You want to show the Casimir attraction by letting it move something: a plate of 1 cm² on a spring, facing a fixed plate, with a gap of 1.0 µm while the spring is relaxed. Your positioner can miss that gap by 0.1 µm either way. A soft spring gives a large shift, but if it is too soft the plate runs into its neighbour. Which stiffness should you order?

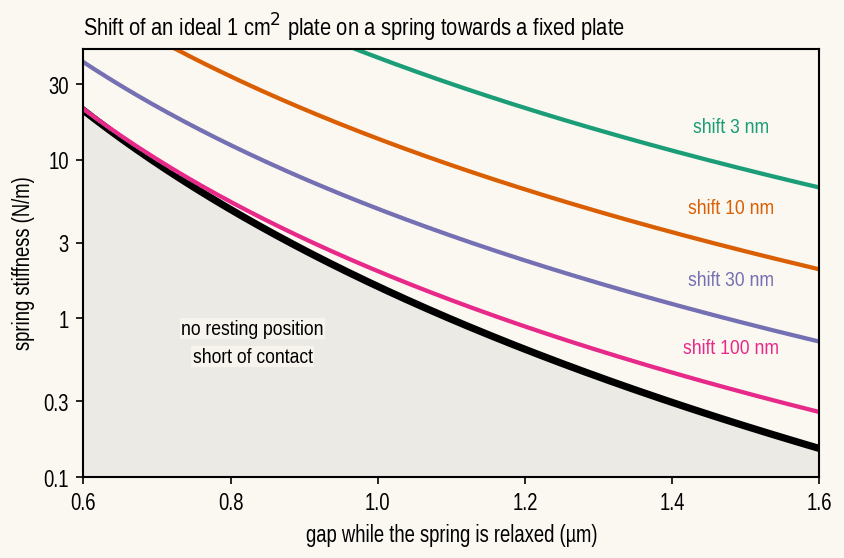

A given spring is a horizontal line here, and bringing the plates together slowly means moving left along it. The useful quantity is the length of that line from the working gap to the black edge: the setting error that the spring survives.

**Two springs compared**

Start on the magenta curve at 1.0 µm. The stiffness there is about 2.0 N/m. At the same height, the black edge lies at about 0.955 µm, so the margin is

$$1.00-0.955\approx0.045\ \text{µm},$$

uncertain by about 0.01 µm from reading. This spring fails the requirement.

Now make the same leftward trip from the violet 30 nm curve. Its margin passes with room to spare, so the best spring lies between these two.

The magenta margin is small because the plate does not simply follow your setting. At the edge, the attraction grows with displacement as fast as the spring force does. For an attraction $F\propto(d-s)^{-4}$, with relaxed gap $d$ and shift $s$, this means $k=4F/(d-s)$, where $k$ is the stiffness. Balance also requires $ks=F$, so $s=d/5$. On the magenta spring's way to the edge, the shift therefore grows from 100 nm to about 190 nm, while you have reduced the relaxed gap by only about 45 nm. The plate adds roughly two nanometres of its own for each one you set.

**The softest spring allowed**

The worst setting is 0.9 µm. The black edge there stands at $k=2.7\pm0.15$ N/m, the softest spring that meets the requirement.

How far will it move at the intended 1.0 µm? Ideal plates of this area attract with 0.130 µN at a separation of 1 µm, so the balance is

$$s=\frac{0.130}{k\,(1-s)^4},$$

with $s$ in µm and $k$ in N/m. Start with $s=0$ on the right and repeat until the value settles. The result is 62 nm, and the reading error in $k$ makes it uncertain by about 5 nm.

**The choice**

A spring exactly at the limit leaves nothing for the reading error, so take **3 N/m**. The same iteration gives a shift of 54 nm. Its line meets the black edge near 0.88 µm, a margin of $0.12\pm0.01$ µm. You give up about 8 nm of signal to get clear of the limit.

Two corrections act on this choice in opposite directions. The curves are calculated for perfectly reflecting, smooth, parallel plates at zero temperature. Gold's finite reflectivity weakens the attraction by roughly 10 % near 1 µm, which lowers the expected shift to about 48 nm and widens the margin.

A voltage between the plates does the reverse. Its pressure is $\varepsilon_0V^2/2a^2$ at separation $a$, which equals the ideal Casimir pressure of 1.30 mPa at 1 µm when

$$V=\sqrt{\frac{2\,(1.30\times10^{-3}\ \text{Pa})\,(10^{-6}\ \text{m})^2}{8.85\times10^{-12}\ \text{F/m}}}\approx17\ \text{mV}.$$

So the 3 N/m spring is the right order only if you also null the potential difference to well below 17 mV. Otherwise the voltage uses up the margin and adds a shift of its own.